# Electronic friction of a correlated adsorbate

## Model and conventions

One adsorbate orbital couples to a metal through the Anderson Hamiltonian

$$H=\varepsilon_a(z)\,(\hat n_\uparrow+\hat n_\downarrow)+U\hat n_\uparrow\hat n_\downarrow+\sum_{ks}\varepsilon_k c^\dagger_{ks}c_{ks}+\sum_{ks}\left(V_k a_s^\dagger c_{ks}+\text{h.c.}\right),\qquad \hat n_s=a_s^\dagger a_s .$$

- Energies are measured from the Fermi level. $T=0$, $U\ge 0$, and there is no magnetic field.
- The band is flat and infinitely wide, so the half-width $\Delta=\pi\sum_k|V_k|^2\delta_{\rm D}(\varepsilon-\varepsilon_k)>0$ is a constant ($\delta_{\rm D}$ is the Dirac function). Write $u=U/\pi\Delta$.
- A classical coordinate $z$ of mass $M$ moves the level with slope $g=d\varepsilon_a/dz$. $U$ and $\Delta$ stay fixed.
- $n_s=\langle\hat n_s\rangle$, $n=n_\uparrow+n_\downarrow$, $m=n_\uparrow-n_\downarrow$. The charge susceptibility is $\chi_c=-dn/d\varepsilon_a$.
- The friction coefficient $\eta$ is defined by the force $-\eta\dot z$. Slow motion means frequency $\omega\to0$ at fixed $\varepsilon_a$, $U$ and $\Delta$.

## Problem 1. Friction as a charge response

A level oscillation $\mathrm{Re}\,(\varepsilon_1e^{-i\omega t})$ produces an occupation amplitude $n_1=-\chi(\omega)\varepsilon_1$, with $\chi(0)=\chi_c$. Express $\eta$ through $\chi$, and find the energy lifetime of a harmonic vibration.

**Solution.** The electrons exert the force $F=-gn$. A displacement amplitude $z_1$ gives $\varepsilon_1=gz_1$, so the response of the charge contributes $F_1=g^2\chi(\omega)z_1$.

The real part of $\chi$ is even in $\omega$ and the imaginary part is odd. The term $g^2\chi_cz_1$ is in phase with the displacement and joins the spring constant, as does the force from the variation of $g$. The velocity amplitude is $-i\omega z_1$, so the imaginary part gives $-\eta\dot z$ with

$$\eta=g^2\lim_{\omega\to0}\frac{\mathrm{Im}\,\chi(\omega)}{\omega}.\tag{1}$$

For an underdamped oscillator, $M\ddot z+\eta\dot z+M\omega_0^2(z-z_0)=0$, the amplitude decays as $e^{-\eta t/2M}$. The energy therefore has the lifetime

$$\tau=M/\eta .\tag{2}$$

## Problem 2. The level without repulsion

Evaluate (1) for $U=0$ and write the result through the scattering phase shift at the Fermi level.

**Solution.** The Green function of the level is $(\varepsilon-\varepsilon_a+i\Delta)^{-1}$. Its spectral density per spin is

$$\rho(\varepsilon)=\frac{\Delta/\pi}{(\varepsilon-\varepsilon_a)^2+\Delta^2}.$$

The operator $\hat n_s$ lifts an electron from $\varepsilon<0$ to $\varepsilon+\hbar\omega>0$ with weight $\rho(\varepsilon)\rho(\varepsilon+\hbar\omega)$. The Kubo formula, summed over both spins, gives

$$\mathrm{Im}\,\chi(\omega)=2\pi\int_{-\hbar\omega}^{0}\rho(\varepsilon)\,\rho(\varepsilon+\hbar\omega)\,d\varepsilon .\tag{3}$$

For $\omega\to0$ the integral tends to $\hbar\omega\rho(0)^2$, so

$$\eta=2\pi\hbar\,g^2\rho(0)^2\qquad(U=0).\tag{4}$$

The phase shift, taken between $0$ and $\pi$, obeys $\cot\delta_s=\varepsilon_a/\Delta$. Integrating $\rho$ up to the Fermi level gives

$$n_s=\frac12-\frac1\pi\arctan\frac{\varepsilon_a}{\Delta}=\frac{\delta_s}{\pi}.$$

Hence $d\delta_s/dz=-\pi g\rho(0)$, and (4) equals $(\hbar/\pi)\sum_s(d\delta_s/dz)^2$. The friction peaks on resonance, $\varepsilon_a=0$, at

$$\eta_0=\frac{2\hbar g^2}{\pi\Delta^2}.$$

## Problem 3. The interacting level

For $U>0$ take as premise that the ground state is a spin singlet and a local Fermi liquid with finite $\chi_c$. Under slow motion, a quasiparticle at the Fermi level then scatters with the instantaneous ground-state factor $e^{2i\delta_s(z(t))}$. Find $\eta$ from the energy carried into the metal.

**Solution.** A small oscillation gives $\delta_s(t)=\bar\delta_s+d_s\cos\omega t$. To first order in $d_s$,

$$e^{2i\delta_s(t)}=e^{2i\bar\delta_s}\left[1+id_s\left(e^{i\omega t}+e^{-i\omega t}\right)\right].$$

A quasiparticle gains or loses $\hbar\omega$, each with probability $d_s^2$. By unitarity the elastic probability is $1-2d_s^2$. The incoming Fermi step $f$ becomes

$$f_{\rm out}(\varepsilon)=f(\varepsilon)+d_s^2\left[f(\varepsilon-\hbar\omega)+f(\varepsilon+\hbar\omega)-2f(\varepsilon)\right].$$

The bracket is $+1$ for $0<\varepsilon<\hbar\omega$, $-1$ for $-\hbar\omega<\varepsilon<0$, and zero elsewhere. One channel per spin couples to the level, and it carries the particle flux $d\varepsilon/2\pi\hbar$. The outgoing power is

$$P_s=\int\frac{d\varepsilon}{2\pi\hbar}\,\varepsilon\,(f_{\rm out}-f)=\frac{\hbar\omega^2d_s^2}{2\pi}=\frac{\hbar}{\pi}\,\overline{\dot\delta_s^{\,2}},$$

where the long bar is the average over a period. Equating $\sum_sP_s$ with $\eta\,\overline{\dot z^2}$ gives

$$\eta=\frac{\hbar}{\pi}\sum_s\left(\frac{d\delta_s}{dz}\right)^2.\tag{5}$$

In the flat wide band the Friedel sum rule reads $\delta_s=\pi n_s$, also for $U>0$. Insert $n_{\uparrow,\downarrow}=(n\pm m)/2$:

$$\eta=\frac{\pi\hbar}{2}\,g^2\left[\chi_c^2+\left(\frac{dm}{d\varepsilon_a}\right)^2\right].\tag{6}$$

The singlet has $m=0$ at every $\varepsilon_a$. Therefore

$$\boxed{\;\eta=\frac{\pi\hbar}{2}\,\chi_c^2\left(\frac{d\varepsilon_a}{dz}\right)^2\;}\tag{7}$$

For $U=0$, $\chi_c=2\rho(0)$ and (7) reproduces (4). Comparison with (1) gives the Korringa–Shiba relation, $\lim_{\omega\to0}\mathrm{Im}\,\chi/\omega=\pi\hbar\chi_c^2/2$.

## Problem 4. Suppression in the Kondo regime

(a) For $-\varepsilon_a\gg\Delta$ and $\varepsilon_a+U\gg\Delta$, find $\chi_c$ to first order in $\Delta$, and the friction at half filling, $\varepsilon_a=-U/2$.

(b) Take as given the Bethe-ansatz result at half filling,

$$\chi_c=\frac{2\,r(u)}{\pi\Delta},\qquad r(u)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\frac{e^{-y^2/2}\,dy}{1+\left(\pi u/2+\sqrt u\,y\right)^2}.\tag{8}$$

Show that any repulsion lowers the friction at half filling.

(c) What would (4) give with the interacting spectral density?

**Solution.** (a) Start from the singly occupied level. Its electron can hop to an empty state $\varepsilon>0$ at the cost $\varepsilon-\varepsilon_a$. An electron of opposite spin can hop in from $\varepsilon<0$ at the cost $\varepsilon_a+U-\varepsilon$. For either spin direction the empty and doubly occupied configurations acquire the weights

$$p_0=\frac\Delta\pi\int_0^\infty\frac{d\varepsilon}{(\varepsilon-\varepsilon_a)^2}=-\frac{\Delta}{\pi\varepsilon_a},\qquad p_2=\frac\Delta\pi\int_{-\infty}^0\frac{d\varepsilon}{(\varepsilon_a+U-\varepsilon)^2}=\frac{\Delta}{\pi(\varepsilon_a+U)}.$$

From $n=1-p_0+p_2$,

$$\chi_c=\frac\Delta\pi\left[\frac1{\varepsilon_a^2}+\frac1{(\varepsilon_a+U)^2}\right].$$

At half filling $\chi_c=8\Delta/\pi U^2$, and (7) gives

$$\frac{\eta}{\eta_0}=\left(\frac{2\Delta}{U}\right)^4\qquad(U\gg\Delta).\tag{9}$$

(b) Equations (7) and (8) give $\eta/\eta_0=r^2$. The function $r$ is a normalised Gaussian average of a positive factor that lies below 1 except at one point. Thus $0<r<1$ for every $u>0$. For large $u$, $r\to4/\pi^2u^2$, which recovers (9).

| $u$ | $\eta/\eta_0=r^2$ | asymptote (9) |
|---|---|---|
| 1 | 0.146 | 0.164 |
| 2 | 0.0253 | 0.0103 |
| 5 | 5.22 × 10⁻⁴ | 2.63 × 10⁻⁴ |
| 20 | 1.17 × 10⁻⁶ | 1.03 × 10⁻⁶ |

(c) The Fermi-liquid self-energy $\Sigma$ is real at the Fermi level, and $\varepsilon_a+\Sigma(0)=\Delta\cot\delta_s$. Hence $\rho(0)=\sin^2\delta_s/\pi\Delta$. At half filling $\delta_s=\pi/2$, so (4) would give $\eta_0$ for every $U$ and miss the suppression. The Kondo resonance has the full height $1/\pi\Delta$, but its phase shift hardly changes when the level moves, and (5) depends on that change.

The repulsion $u$ is varied in the figure at fixed $\Delta$ and $g$, with the level kept at half filling, $\varepsilon_a=-U/2$. The friction $\eta/\eta_0=r^2$ from (7) and (8) falls steadily, whereas (4) with the interacting spectral density stays at $\eta_0$. The asymptote (9) overestimates the friction at weak repulsion and is approached slowly from above at strong repulsion, where the full result still exceeds it by 14 percent at $u=$ 20.

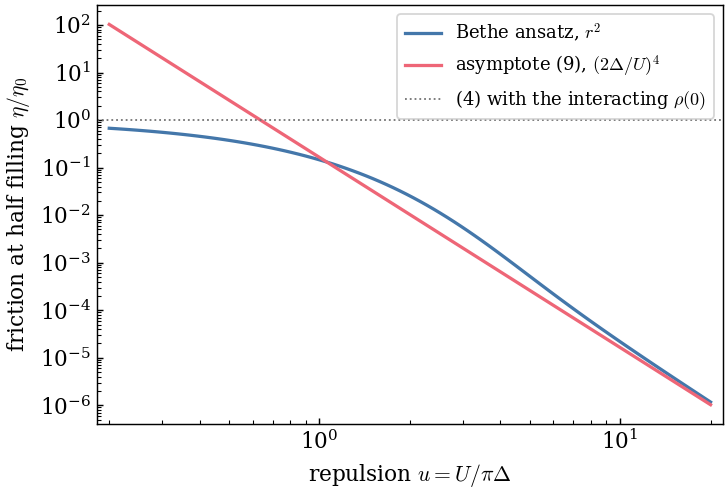

## Problem 5. Onset of the Hartree–Fock moment

In Hartree–Fock theory spin $s$ sees the level $\varepsilon_a+Un_{-s}$, so

$$\Delta\cot\delta_s=\varepsilon_a+Un_{-s},\qquad \delta_s=\pi n_s .\tag{10}$$

Find $\chi_c$ for the nonmagnetic solution. For $u>1$, find the level position $\varepsilon_c$ at which a moment appears as the level is lowered, and the growth of the moment.

**Solution.** Let $\rho_F=\sin^2\delta_s/\pi\Delta$ for $m=0$. Differentiating (10) gives $dn_s=-\rho_F(d\varepsilon_a+U\,dn_s)$, so

$$\chi_c=\frac{2\rho_F}{1+U\rho_F}.\tag{11}$$

A small trial moment $m$ splits the levels by $Um$ and induces the moment $U\rho_Fm$. The nonmagnetic solution is stable for $U\rho_F<1$.

For the magnetic solution put $a=\pi n$ and $b=\pi m$, so that $\delta_{\uparrow,\downarrow}=(a\pm b)/2$. The difference and the sum of the two equations (10) are

$$\frac{2\sin b}{\cos b-\cos a}=ub,\qquad \frac{2\sin a}{\cos b-\cos a}=\frac{2\varepsilon_a}{\Delta}+ua .$$

For $b\ne0$ they become

$$\cos a=\cos b-\frac{2\sin b}{ub},\qquad \frac{\varepsilon_a}{\Delta}=\frac u2\left(\frac{b\sin a}{\sin b}-a\right).$$

The limit $b\to0$, with $0<a_c<\pi$, gives the onset:

$$\cos a_c=1-\frac2u,\qquad \sin a_c=\frac{2\sqrt{u-1}}{u},\qquad \varepsilon_c=\frac{u\Delta}{2}\,(\sin a_c-a_c).\tag{12}$$

The first relation is the condition $U\rho_F=1$. Expanding to order $b^2$,

$$a-a_c=\left(\frac12-\frac1{3u}\right)\frac{b^2}{\sin a_c},\qquad \frac{\varepsilon_a-\varepsilon_c}{\Delta}=\frac{u\,b^2\sin a_c}{12}-(a-a_c)=-\frac{b^2}{6\sin a_c}.$$

The moment thus grows as a square root below $\varepsilon_c$:

$$m^2\simeq\frac{6\sin a_c}{\pi^2}\,\frac{\varepsilon_c-\varepsilon_a}{\Delta}.\tag{13}$$

## Problem 6. The spurious divergence

Insert the self-consistent Hartree–Fock phase shifts into (5). How does $\eta$ behave near $\varepsilon_c$?

**Solution.** Equation (6) applies, because $\delta_s=\pi n_s$ in (10).

The charge term stays finite. Just above $\varepsilon_c$, (11) gives $\chi_c=1/U$. Just below, the ratio of the two expansions in Problem 5 gives $\chi_c=(3u-2)/U$.

The spin term follows from (13):

$$\left(\frac{dm}{d\varepsilon_a}\right)^2\simeq\frac{3\sin a_c}{2\pi^2\Delta\,(\varepsilon_c-\varepsilon_a)}.$$

With (12) and $U=\pi u\Delta$,

$$\eta_{\rm HF}\simeq\frac{3\hbar g^2\sqrt{u-1}}{2U\,(\varepsilon_c-\varepsilon_a)}\qquad(\varepsilon_a\to\varepsilon_c\text{ from below}).\tag{14}$$

The energy lost in crossing the onset at constant speed $v$, namely $v\int\eta_{\rm HF}\,dz$, diverges logarithmically.

The divergence comes entirely from $dm/d\varepsilon_a$. That term vanishes in the singlet ground state, whose friction (7) is finite. The divergence is an artefact of the broken spin symmetry of the Hartree–Fock solution.

## Problem 7. Vibrational damping of CO on Cu(100)

Model the molecule by one acceptor orbital whose centre lies at height $z$ above the image plane:

$$\varepsilon_a(z)=W-A-\frac{e^2}{16\pi\epsilon_0z}.$$

The work function of Cu(100) is $W=$ 4.73 eV (compiled value, listed by Patra, 2017). The atomic masses are 12 amu for C and 16 amu for O. The following are assumed parameters of the model:

- electron affinity $A=$ −1.5 eV and equilibrium height $z_0=$ 1 Å;
- $\Delta=$ 1 eV and $U=$ 6 eV, both independent of the coordinates;
- a rigid vibration along $z$, with quantum $\hbar\omega_z=$ 0.04 eV;
- an independent C–O stretch $q$, with quantum $\hbar\omega_q=$ 0.25 eV and slope $d\varepsilon_a/dq=$ −10 eV/Å.

Work in the slow-motion limit.

(a) Find both lifetimes for $U=0$ and in Hartree–Fock theory.

(b) Shift the level to half filling at unchanged slope. Compare the lifetimes of the $z$ mode with and without repulsion.

(c) At what height does the Hartree–Fock friction diverge?

**Solution.** (a) The level lies at $\varepsilon_a(z_0)=$ 2.63 eV, with slope $g=e^2/16\pi\epsilon_0z_0^2=$ 3.60 eV/Å. The $z$ mode carries the total mass, 28 amu. The stretch carries the reduced mass, 6.86 amu.

For $U=0$ use $\chi_c=2\rho(0)$. With repulsion, (10) gives $n_s=$ 0.0962 and $U\rho_F=$ 0.169. This is below 1, so the nonmagnetic solution is stable and (11) applies. Equations (7) and (2) then give the first two rows of the table.

| Case | $\chi_c$ (1/eV) | $\eta_z$ (kg/s) | $\tau_z$ (ps) |
|---|---|---|---|
| $\varepsilon_a(z_0)$, $U=0$ | 0.0804 | 1.39 × 10⁻¹⁵ | 33.5 |
| $\varepsilon_a(z_0)$, Hartree–Fock | 0.0482 | 5.00 × 10⁻¹⁶ | 93.1 |
| half filling, $U=0$ | 0.637 | 8.70 × 10⁻¹⁴ | 0.534 |
| half filling, Bethe ansatz | 0.109 | 2.56 × 10⁻¹⁵ | 18.2 |

The stretch has $\tau_q=$ 1.06 ps for $U=0$ and 2.95 ps in Hartree–Fock theory. Repulsion lengthens both lifetimes by the factor 2.78. It pushes the level away from the Fermi energy, and it reduces the response by the denominator in (11).

All these lifetimes satisfy $\omega_0\tau>1$, so the modes are underdamped, as (2) requires. For $U=0$, the ratio $\mathrm{Im}\,\chi/\omega$ from (3) at the stretch frequency exceeds its slow-motion limit by 0.86 percent.

(b) Here $u=$ 1.91, and (8) gives $r=$ 0.171. The last two rows of the table follow. Repulsion lengthens the lifetime of the half-filled level by $1/r^2=$ 34.0, although $\rho(0)$ is the same in both rows.

(c) Equation (12) gives $\varepsilon_c=$ −0.591 eV. The model level reaches this value at

$$z_c=\frac{e^2}{16\pi\epsilon_0\,(W-A-\varepsilon_c)},$$

which is 0.528 Å, below the equilibrium height. Small vibrations about $z_0$ stay on the nonmagnetic branch. A model molecule pushed through $z_c$ would meet the Hartree–Fock divergence (14) just below that height, whereas the singlet friction (7) stays finite.